> *My straight-line fit to the squared ion current hits zero well above the plasma potential. The ion temperature I get from that is absurd. Do I have to throw away the density too?*

No. If the cause is the one modelled below, the bad crossing even tells you how far off the density is.

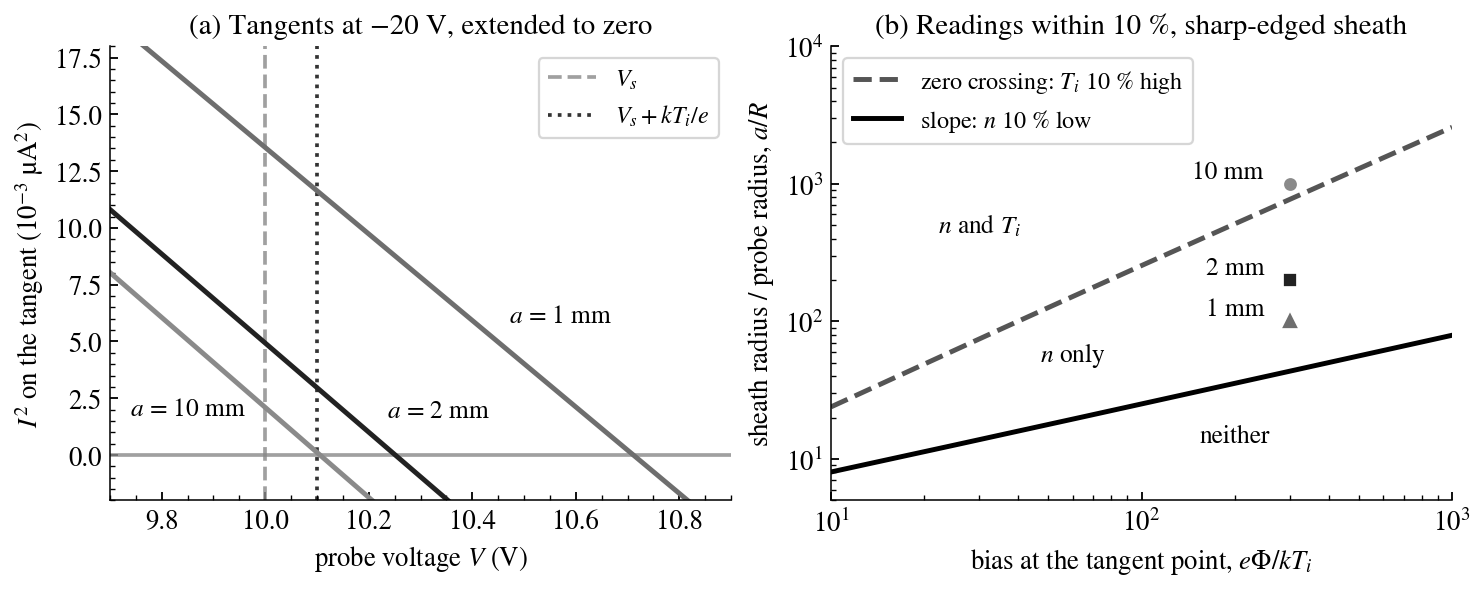

The model is a thin cylindrical probe, radius $R=10$ µm, collecting collisionless ions with $kT_i=0.1$ eV. Its field stops abruptly at a sheath radius $a$, so some slow ions are never drawn in. Without that loss, $I^2$ against voltage $V$ is practically straight at large bias. Its slope gives the density $n$ (slope $\propto n^2$), and it extrapolates to zero at $V_s+kT_i/e$, the dotted line in (a), where $V_s$ is the plasma potential.

**Turn the crossing into a density error.** With $\Phi=V_s-V$, the lost ions add a small quadratic term:

$$I^2\propto \Phi+\frac{kT_i}{e}-c\,\Phi^2 .$$

Take the tangent at $\Phi_0$. To first order in $c\,\Phi_0$, its slope is low by the fraction $2c\,\Phi_0$, so $n$ is low by $c\,\Phi_0$. Its zero crossing moves up by $\Delta V=c\,\Phi_0^2$. Eliminate $c$:

$$\frac{|\Delta n|}{n}\approx\frac{\Delta V}{\Phi_0}.$$

Now follow the horizontal zero line in (a) from the dotted line to the $a=1$ mm tangent. The distance is about 0.6 V. The tangent was taken at −20 V, which is 30 V below $V_s$, so the density is low by $0.6/30=2$ %. The same 0.6 V is six times the true $kT_i/e$, which is why the temperature looks absurd.

Repeat this for the 2 mm tangent. You should find roughly a quarter of the shift, because $c\propto1/a^2$.

**Decide what to trust.** Divide the shift by $kT_i/e$ instead of $\Phi_0$, and you get the relative temperature error. It is larger than the density error by the factor

$$\eta=\frac{e\Phi_0}{kT_i},$$

the horizontal axis of (b). Both errors fall as $1/a^2$, so holding the temperature to the same 10 % takes a sheath about $\sqrt\eta$ times wider. Check it at $\eta=10^2$: the dashed boundary should lie one decade above the solid one.

Then place your probe in (b):

- **Between the lines:** keep the density from the slope, and get $T_i$ some other way.
- **Above the dashed line:** both readings pass this test. Look at which marker manages it, though. The modelled probe is only 20 mm long, and a sheath that wide breaks the long-cylinder assumption behind the plot.
- **Below the solid line:** use neither.

**Can you rescue the temperature by fitting closer to $V_s$?** Start at the 2 mm square and move left at constant $a/R$. You meet the dashed line near $\eta=80$, or 8 V below $V_s$. With the 2 eV electrons assumed for this plasma, the electron current there would be about 0.9 µA, against 0.4 µA of ions. You would have to subtract a background twice the size of your signal, and do it accurately enough to fix a crossing to 0.01 V. I'd keep the large bias and settle for the density.

**Before you apply this to your own trace:** the conversion needs independent values of $V_s$ and $T_i$, and it assumes that the shift comes from this curvature. An error in $V_s$ also produces an apparent shift, but leaves the slope alone. The sharp sheath edge is a modelling choice, too: a real collisionless sheath has a weak potential tail that can remove this loss of slow ions. So use (b) to see how unequally the two readings suffer, not as an error bar for your probe.